\appendix
\section{Trion and biexciton shifts from direct Coulomb integrals}

\subsection{Model and conventions}

A quantum dot holds $N_e$ electrons and $N_h$ holes, with $N_e,N_h\in\{0,1,2\}$. A hole is treated as a particle of charge $+e$ with its own orbital and a positive excitation energy. The carriers move in a plane and interact through a uniform medium of relative permittivity $\varepsilon$. With the abbreviation
\begin{equation}
K=\frac{e^2}{4\pi\varepsilon_0\varepsilon},
\label{eq:K}
\end{equation}
the Hamiltonian is
\begin{equation}
\begin{aligned}
H={}&\sum_{i}h_e(i)+\sum_{k}h_h(k)
+\sum_{i<j}\frac{K}{|\mathbf r_i-\mathbf r_j|}\\
&+\sum_{k<m}\frac{K}{|\mathbf r_k-\mathbf r_m|}
-\sum_{i,k}\frac{K}{|\mathbf r_i-\mathbf r_k|},
\end{aligned}
\label{eq:H}
\end{equation}
where $i,j$ label electrons and $k,m$ label holes. The one-particle operators $h_e$ and $h_h$ contain the band edges, the kinetic energies and the confinement. They do not act on spin.

Four premises define the frozen-orbital approximation used here.
\begin{enumerate}
\item Each electron occupies the same normalized $s$ orbital $\phi_e$, and each hole the same normalized $s$ orbital $\phi_h$, in every charge configuration. These orbitals satisfy $h_e\phi_e=E_e\phi_e$ and $h_h\phi_h=E_h\phi_h$.
\item Each orbital has two spin states. For the hole these are the two states of a pseudospin.
\item Electron--hole exchange is omitted.
\item Emission removes one electron and one hole from the $s$ orbitals, and the remaining carriers stay in theirs.
\end{enumerate}

The neutral exciton X has $(N_e,N_h)=(1,1)$, the negative trion X$^-$ has $(2,1)$, the positive trion X$^+$ has $(1,2)$, and the biexciton XX has $(2,2)$. A shift $\Delta$ is the photon energy of a line minus that of the X line. Positive $\Delta$ is therefore a blue shift.

\subsection{Energy of a charge configuration}

Let $\rho_i(\mathbf r)=|\phi_i(\mathbf r)|^2$ for $i=e,h$. The direct Coulomb integrals are defined as positive quantities,
\begin{equation}
J_{ij}=K\iint d^2r\,d^2r'\,
\frac{\rho_i(\mathbf r)\,\rho_j(\mathbf r')}{|\mathbf r-\mathbf r'|},
\qquad J_{ij}=J_{ji}.
\label{eq:J}
\end{equation}
The sign of the interaction is written separately: $+J_{ee}$ for an electron pair, $+J_{hh}$ for a hole pair and $-J_{eh}$ for an electron--hole pair.

Two electrons in the orbital $\phi_e$ must have an antisymmetric spin factor, so their state is
\begin{equation}
\Psi(1,2)=\phi_e(\mathbf r_1)\phi_e(\mathbf r_2)\,
\frac{\uparrow_1\downarrow_2-\downarrow_1\uparrow_2}{\sqrt2}.
\label{eq:singlet}
\end{equation}
The spin factor is normalized and the interaction does not act on it. The expectation value of the repulsion is thus the integral over $\rho_e(\mathbf r_1)\rho_e(\mathbf r_2)$, which is $J_{ee}$, with no further exchange term. The same argument gives $J_{hh}$ for two holes.

There are $N_e(N_e-1)/2$ electron pairs, $N_h(N_h-1)/2$ hole pairs and $N_eN_h$ mixed pairs. The expectation value of $H$ is therefore
\begin{equation}
\begin{aligned}
E(N_e,N_h)={}&N_eE_e+N_hE_h+\tfrac12N_e(N_e-1)J_{ee}\\
&+\tfrac12N_h(N_h-1)J_{hh}-N_eN_hJ_{eh}.
\end{aligned}
\label{eq:E}
\end{equation}
In particular,
\begin{align}
E_{\mathrm X}&=E_e+E_h-J_{eh},\label{eq:EX}\\
E_{\mathrm X^-}&=2E_e+E_h+J_{ee}-2J_{eh},\\
E_{\mathrm X^+}&=E_e+2E_h+J_{hh}-2J_{eh},\\
E_{\mathrm{XX}}&=2E_e+2E_h+J_{ee}+J_{hh}-4J_{eh}.\label{eq:EXX}
\end{align}

In a charge-tunable dot the gate also changes the electrostatic potential. If this change $\Phi$ is uniform over the dot, it adds $-e\Phi(N_e-N_h)$ to the energy. Recombination lowers $N_e$ and $N_h$ by one each and leaves $N_e-N_h$ unchanged. The added term then cancels from the photon energy, and lines recorded at different gate voltages can be compared within this premise.

\subsection{Emission energies and their shifts}

The photon energy is the difference between the initial and final energies,
\begin{equation}
\hbar\omega(N_e,N_h)=E(N_e,N_h)-E(N_e-1,N_h-1).
\label{eq:photon}
\end{equation}
The pair counts change by
\begin{align}
\tfrac12N(N-1)-\tfrac12(N-1)(N-2)&=N-1,\\
N_eN_h-(N_e-1)(N_h-1)&=N_e+N_h-1.
\end{align}
Inserting these differences gives
\begin{equation}
\begin{aligned}
\hbar\omega(N_e,N_h)={}&E_e+E_h+(N_e-1)J_{ee}+(N_h-1)J_{hh}\\
&-(N_e+N_h-1)J_{eh}.
\end{aligned}
\label{eq:omega}
\end{equation}
For X this is $E_e+E_h-J_{eh}$. Subtracting it, and writing $N_e+N_h-2=(N_e-1)+(N_h-1)$, yields
\begin{equation}
\Delta(N_e,N_h)=(N_e-1)(J_{ee}-J_{eh})+(N_h-1)(J_{hh}-J_{eh}).
\label{eq:Delta}
\end{equation}
The three shifts follow by inserting the occupations:
\begin{align}
\Delta_{\mathrm X^-}&=J_{ee}-J_{eh},\label{eq:Dm}\\
\Delta_{\mathrm X^+}&=J_{hh}-J_{eh},\label{eq:Dp}\\
\Delta_{\mathrm{XX}}&=J_{ee}+J_{hh}-2J_{eh}.\label{eq:Dxx}
\end{align}
Adding the first two lines gives the sum rule
\begin{equation}
\Delta_{\mathrm{XX}}=\Delta_{\mathrm X^+}+\Delta_{\mathrm X^-}.
\label{eq:sum}
\end{equation}
The one-particle energies have dropped out. The shifts depend on the orbitals through the three direct integrals alone.

\subsection{The Coulomb integrals in Fourier space}

The sign of $\Delta_{\mathrm{XX}}$ can be found without specifying the orbitals. Let the densities be bounded, and define
\begin{equation}
F_i(\mathbf q)=\int d^2r\,\rho_i(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}.
\label{eq:F}
\end{equation}
Normalization gives $|F_i|\le1$. A bounded, normalized density is also square integrable, and by Parseval's theorem so is $F_i$.

The Fourier form of the interaction is obtained with a convergence factor $e^{-\eta q}$, $\eta>0$. In polar coordinates,
\begin{equation}
\begin{aligned}
\int\frac{d^2q}{2\pi q}\,e^{-\eta q}e^{i\mathbf q\cdot\mathbf r}
&=\frac1{2\pi}\int_0^{2\pi}d\theta\int_0^\infty dq\,
e^{-\eta q+iqr\cos\theta}\\
&=\frac1{2\pi}\int_0^{2\pi}\frac{d\theta}{\eta-ir\cos\theta}\\
&=\frac1{2\pi}\int_0^{2\pi}\frac{\eta\,d\theta}{\eta^2+r^2\cos^2\theta}
=\frac1{\sqrt{r^2+\eta^2}}.
\end{aligned}
\label{eq:reg}
\end{equation}
The imaginary part of the second line vanishes because $\cos\theta$ changes sign under $\theta\to\theta+\pi$.

Multiply Eq.~\eqref{eq:reg}, with $\mathbf r$ replaced by $\mathbf r-\mathbf r'$, by $\rho_i(\mathbf r)\rho_j(\mathbf r')$ and integrate over both positions. The integrals may be interchanged because $e^{-\eta q}/q$ is integrable over the plane and the densities are normalized. Since $\rho_i$ is real, $F_i(-\mathbf q)=F_i^*(\mathbf q)$, and hence
\begin{equation}
\iint d^2r\,d^2r'\,
\frac{\rho_i(\mathbf r)\rho_j(\mathbf r')}{\sqrt{|\mathbf r-\mathbf r'|^2+\eta^2}}
=\int\frac{d^2q}{2\pi q}\,e^{-\eta q}F_i^*(\mathbf q)F_j(\mathbf q).
\end{equation}
Now let $\eta\to0$. The left side increases monotonically to $J_{ij}/K$. On the right, $|F_i^*F_j|/q$ is integrable: near $q=0$ it is bounded by $1/q$, which is integrable in two dimensions, and at large $q$ it is bounded by a constant times the integrable function $|F_iF_j|$. Dominated convergence gives
\begin{equation}
J_{ij}=K\int\frac{d^2q}{2\pi q}\,F_i^*(\mathbf q)F_j(\mathbf q).
\label{eq:JF}
\end{equation}

\subsection{The biexciton shift cannot be negative}

The integral $J_{eh}$ is real, so $2J_{eh}$ may be written with the sum $F_e^*F_h+F_h^*F_e$. Equation~\eqref{eq:Dxx} then becomes a complete square,
\begin{equation}
\Delta_{\mathrm{XX}}
=K\int\frac{d^2q}{2\pi q}\,
\bigl|F_e(\mathbf q)-F_h(\mathbf q)\bigr|^2\ \ge\ 0.
\label{eq:square}
\end{equation}
The transforms of normalized densities are continuous. Equality therefore requires $F_e=F_h$ at every $\mathbf q$, which by uniqueness of the Fourier transform means $\rho_e=\rho_h$.

This result has a direct electrostatic reading. The quantity in Eq.~\eqref{eq:square} is twice the self-energy of the charge density $e(\rho_h-\rho_e)$ of one exciton. In the frozen-orbital state the two excitons of XX have the same charge density, and their mutual energy is this same non-negative quantity.

Together with Eq.~\eqref{eq:sum}, the inequality constrains the trions. Their shifts cannot both be negative. If one trion is shifted to the red, the other is shifted to the blue by at least as much, and the difference of the two magnitudes is $\Delta_{\mathrm{XX}}$.

\subsection{Parabolic confinement}

Let each carrier of mass $m_i$ be confined by the isotropic potential $\tfrac12m_i\omega_i^2r^2$. The length convention is
\begin{equation}
l_i=\sqrt{\frac{\hbar}{m_i\omega_i}},\qquad
\phi_i(\mathbf r)=\frac{1}{\sqrt\pi\,l_i}\,e^{-r^2/(2l_i^2)}.
\label{eq:phi}
\end{equation}
Thus $l_i$ is the radius at which the density, not the amplitude, has fallen to $1/e$ of its central value. To verify the orbital, use
\begin{equation}
\nabla^2\phi_i=\left(\frac{r^2}{l_i^4}-\frac{2}{l_i^2}\right)\phi_i .
\end{equation}
The kinetic term gives $\hbar^2/(m_il_i^2)-\hbar^2r^2/(2m_il_i^4)$ times $\phi_i$. With the definition of $l_i$, these terms equal $\hbar\omega_i$ and $-\tfrac12m_i\omega_i^2r^2$. The second cancels the confining potential. Hence $\phi_i$ is an eigenfunction with confinement energy $\hbar\omega_i$; since it has no nodes, it is the ground state.

The density is $\rho_i=e^{-r^2/l_i^2}/(\pi l_i^2)$. Its transform factorizes into two Cartesian integrals. Completing the square in each gives
\begin{equation}
\frac1{\sqrt\pi\,l_i}\int_{-\infty}^{\infty}dx\,
e^{-x^2/l_i^2-iq_xx}=e^{-q_x^2l_i^2/4},
\qquad
F_i(\mathbf q)=e^{-q^2l_i^2/4}.
\label{eq:FG}
\end{equation}
In Eq.~\eqref{eq:JF} the angular integral contributes $2\pi$ and the factor $q$ of the area element cancels the $1/q$ of the interaction. What remains is a Gaussian integral,
\begin{equation}
J_{ij}=K\int_0^\infty dq\,e^{-q^2(l_i^2+l_j^2)/4}
=\frac{e^2}{4\pi\varepsilon_0\varepsilon}
\sqrt{\frac{\pi}{l_i^2+l_j^2}}.
\label{eq:JG}
\end{equation}
The three integrals needed are
\begin{equation}
J_{ee}=\frac{K}{l_e}\sqrt{\frac\pi2},\qquad
J_{hh}=\frac{K}{l_h}\sqrt{\frac\pi2},\qquad
J_{eh}=K\sqrt{\frac{\pi}{l_e^2+l_h^2}}.
\label{eq:three}
\end{equation}

If $l_h<l_e$, then $2l_h^2<l_e^2+l_h^2<2l_e^2$, so that $J_{ee}<J_{eh}<J_{hh}$. It follows that $\Delta_{\mathrm X^-}<0<\Delta_{\mathrm X^+}$. The biexciton shift is positive by Eq.~\eqref{eq:square}, and it is smaller than $\Delta_{\mathrm X^+}$ by Eq.~\eqref{eq:sum}. From low to high photon energy the lines are therefore
\begin{equation}
\mathrm X^-,\quad \mathrm X,\quad \mathrm{XX},\quad \mathrm X^+
\qquad(l_h<l_e).
\label{eq:order}
\end{equation}

\subsection{Nearly equal orbital lengths}

The different roles of the trions and the biexciton appear in an expansion about equal lengths. Define
\begin{equation}
\bar l=\frac{l_e+l_h}{2},\qquad
\delta=\frac{l_e-l_h}{l_e+l_h},\qquad
U=\frac{K}{\bar l}\sqrt{\frac\pi2}.
\end{equation}
Then $l_e=\bar l(1+\delta)$, $l_h=\bar l(1-\delta)$ and $l_e^2+l_h^2=2\bar l^2(1+\delta^2)$. The shifts become
\begin{align}
\Delta_{\mathrm X^\mp}&=U\left[\frac1{1\pm\delta}-\frac1{\sqrt{1+\delta^2}}\right]
=U\left[\mp\delta+\tfrac32\delta^2+O(\delta^3)\right],\label{eq:exT}\\
\Delta_{\mathrm{XX}}&=2U\left[\frac1{1-\delta^2}-\frac1{\sqrt{1+\delta^2}}\right]
=3U\delta^2+O(\delta^4).\label{eq:exB}
\end{align}
The upper signs belong to X$^-$. The linear terms of the trions are opposite and cancel in the sum rule, which leaves a biexciton shift of second order in the length difference.

\subsection{Biexciton binding requires correlation}

The biexciton binding energy is the energy released when two separate excitons, each alone in an identical dot, are replaced by one biexciton and an empty dot. With the empty dot at zero energy,
\begin{equation}
B=2E_{\mathrm X}-E_{\mathrm{XX}}
=-\left[(E_{\mathrm{XX}}-E_{\mathrm X})-E_{\mathrm X}\right]
=-\Delta_{\mathrm{XX}}.
\label{eq:B}
\end{equation}
Equation~\eqref{eq:square} therefore gives $B\le0$ for frozen orbitals.

Relaxing the orbitals does not change this sign. Let $\phi_e$ and $\phi_h$ now be arbitrary normalized trial orbitals with bounded densities, let both carriers of a kind share one orbital, and put $t_i=\langle\phi_i|h_i|\phi_i\rangle$. The mean-field energies are
\begin{align}
\mathcal E_{\mathrm X}[\phi_e,\phi_h]&=t_e+t_h-J_{eh},\\
\mathcal E_{\mathrm{XX}}[\phi_e,\phi_h]&=2t_e+2t_h+J_{ee}+J_{hh}-4J_{eh}\nonumber\\
&=2\mathcal E_{\mathrm X}[\phi_e,\phi_h]+\left(J_{ee}+J_{hh}-2J_{eh}\right).
\end{align}
The bracket is non-negative for every pair of orbitals. Let $E^{\mathrm{MF}}$ denote the lowest value (infimum) of each functional, optimized separately for X and XX and taken to be finite. Then
\begin{equation}
E^{\mathrm{MF}}_{\mathrm{XX}}\ge2E^{\mathrm{MF}}_{\mathrm X},
\qquad B^{\mathrm{MF}}=2E^{\mathrm{MF}}_{\mathrm X}-E^{\mathrm{MF}}_{\mathrm{XX}}\le0.
\label{eq:MF}
\end{equation}

Define the correlation energy as $C=E^{\mathrm{MF}}-E^0$, where $E^0$ is the ground-state energy of $H$ for the given carriers. The variational principle gives $C\ge0$. The binding energy of the ground states is
\begin{equation}
B^0=2E^0_{\mathrm X}-E^0_{\mathrm{XX}}
=B^{\mathrm{MF}}+C_{\mathrm{XX}}-2C_{\mathrm X}.
\label{eq:corr}
\end{equation}
Since $B^{\mathrm{MF}}\le0$, a bound biexciton, $B^0>0$, requires $C_{\mathrm{XX}}>2C_{\mathrm X}$. Within the Hamiltonian~\eqref{eq:H}, binding thus needs correlation, and the biexciton must gain more of it than two separate excitons do.

The frozen-orbital numbers supply a corresponding threshold. Let $G=E-E^0\ge0$ be the total lowering, by relaxation and correlation together, from the frozen-orbital energy $E$. The same subtraction gives
\begin{equation}
B^0=-\Delta_{\mathrm{XX}}+G_{\mathrm{XX}}-2G_{\mathrm X},
\label{eq:threshold}
\end{equation}
so that binding requires $G_{\mathrm{XX}}-2G_{\mathrm X}>\Delta_{\mathrm{XX}}$.

\subsection{Numerical illustration: an InAs/GaAs dot}

Consider a charge-tunable InAs/GaAs dot modelled by parabolic confinement with $l_e=6\,\mathrm{nm}$ and $l_h=4\,\mathrm{nm}$. The uniform medium of the model is assumed to have the static dielectric constant of bulk InAs, $\varepsilon=14.84$ (300~K; Rakita 2019). Equation~\eqref{eq:K} gives $K=97.0\,\mathrm{meV\,nm}$. Equations~\eqref{eq:three} and \eqref{eq:Dm}--\eqref{eq:Dxx} then yield the following energies.

\begin{center}
\begin{tabular}{lr}
\hline
Quantity & Energy (meV)\\
\hline
$J_{ee}$ & $20.27$\\
$J_{hh}$ & $30.40$\\
$J_{eh}$ & $23.85$\\
$\Delta_{\mathrm X^-}=J_{ee}-J_{eh}$ & $-3.58$\\
$\Delta_{\mathrm X^+}=J_{hh}-J_{eh}$ & $6.55$\\
$\Delta_{\mathrm{XX}}=J_{ee}+J_{hh}-2J_{eh}$ & $2.97$\\
\hline
\end{tabular}
\end{center}

The negative trion lies to the red of the exciton, while the biexciton and the positive trion lie to the blue, in the order of Eq.~\eqref{eq:order}. The relative length difference is $\delta=0.20$, and the leading term of Eq.~\eqref{eq:exB} gives $2.92\,\mathrm{meV}$ for the biexciton shift.

The shifts $\Delta$ of the two trion lines and the biexciton line from the X line are plotted against the hole length $l_h$, with $l_e=6\,\mathrm{nm}$ and $\varepsilon=14.84$ held fixed. The trion shifts change sign in opposite directions at $l_h=l_e$, whereas the biexciton shift only touches zero there and is positive on both sides.

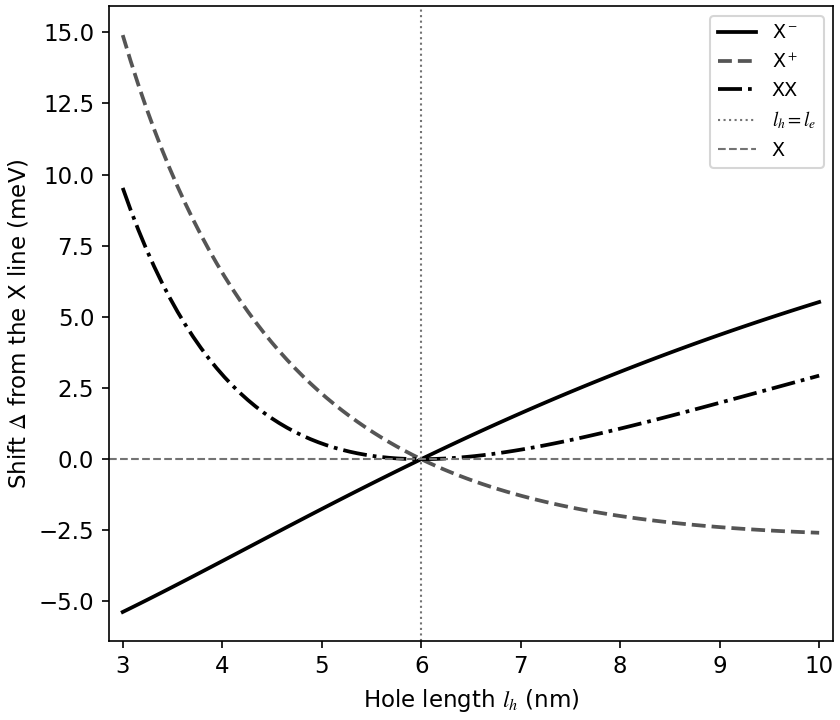

All entries scale as $1/\varepsilon$. If the medium is instead assigned the static dielectric constant of bulk GaAs, $12.87$ (300~K; Rakita 2019), each entry is multiplied by $1.15$ and the biexciton shift becomes $3.43\,\mathrm{meV}$. The signs and the order of the lines do not change.

For the InAs value of $\varepsilon$, Eq.~\eqref{eq:threshold} shows that the biexciton of this model is bound if relaxation and correlation lower its energy by more than $2.97\,\mathrm{meV}$ beyond twice their lowering of the exciton energy.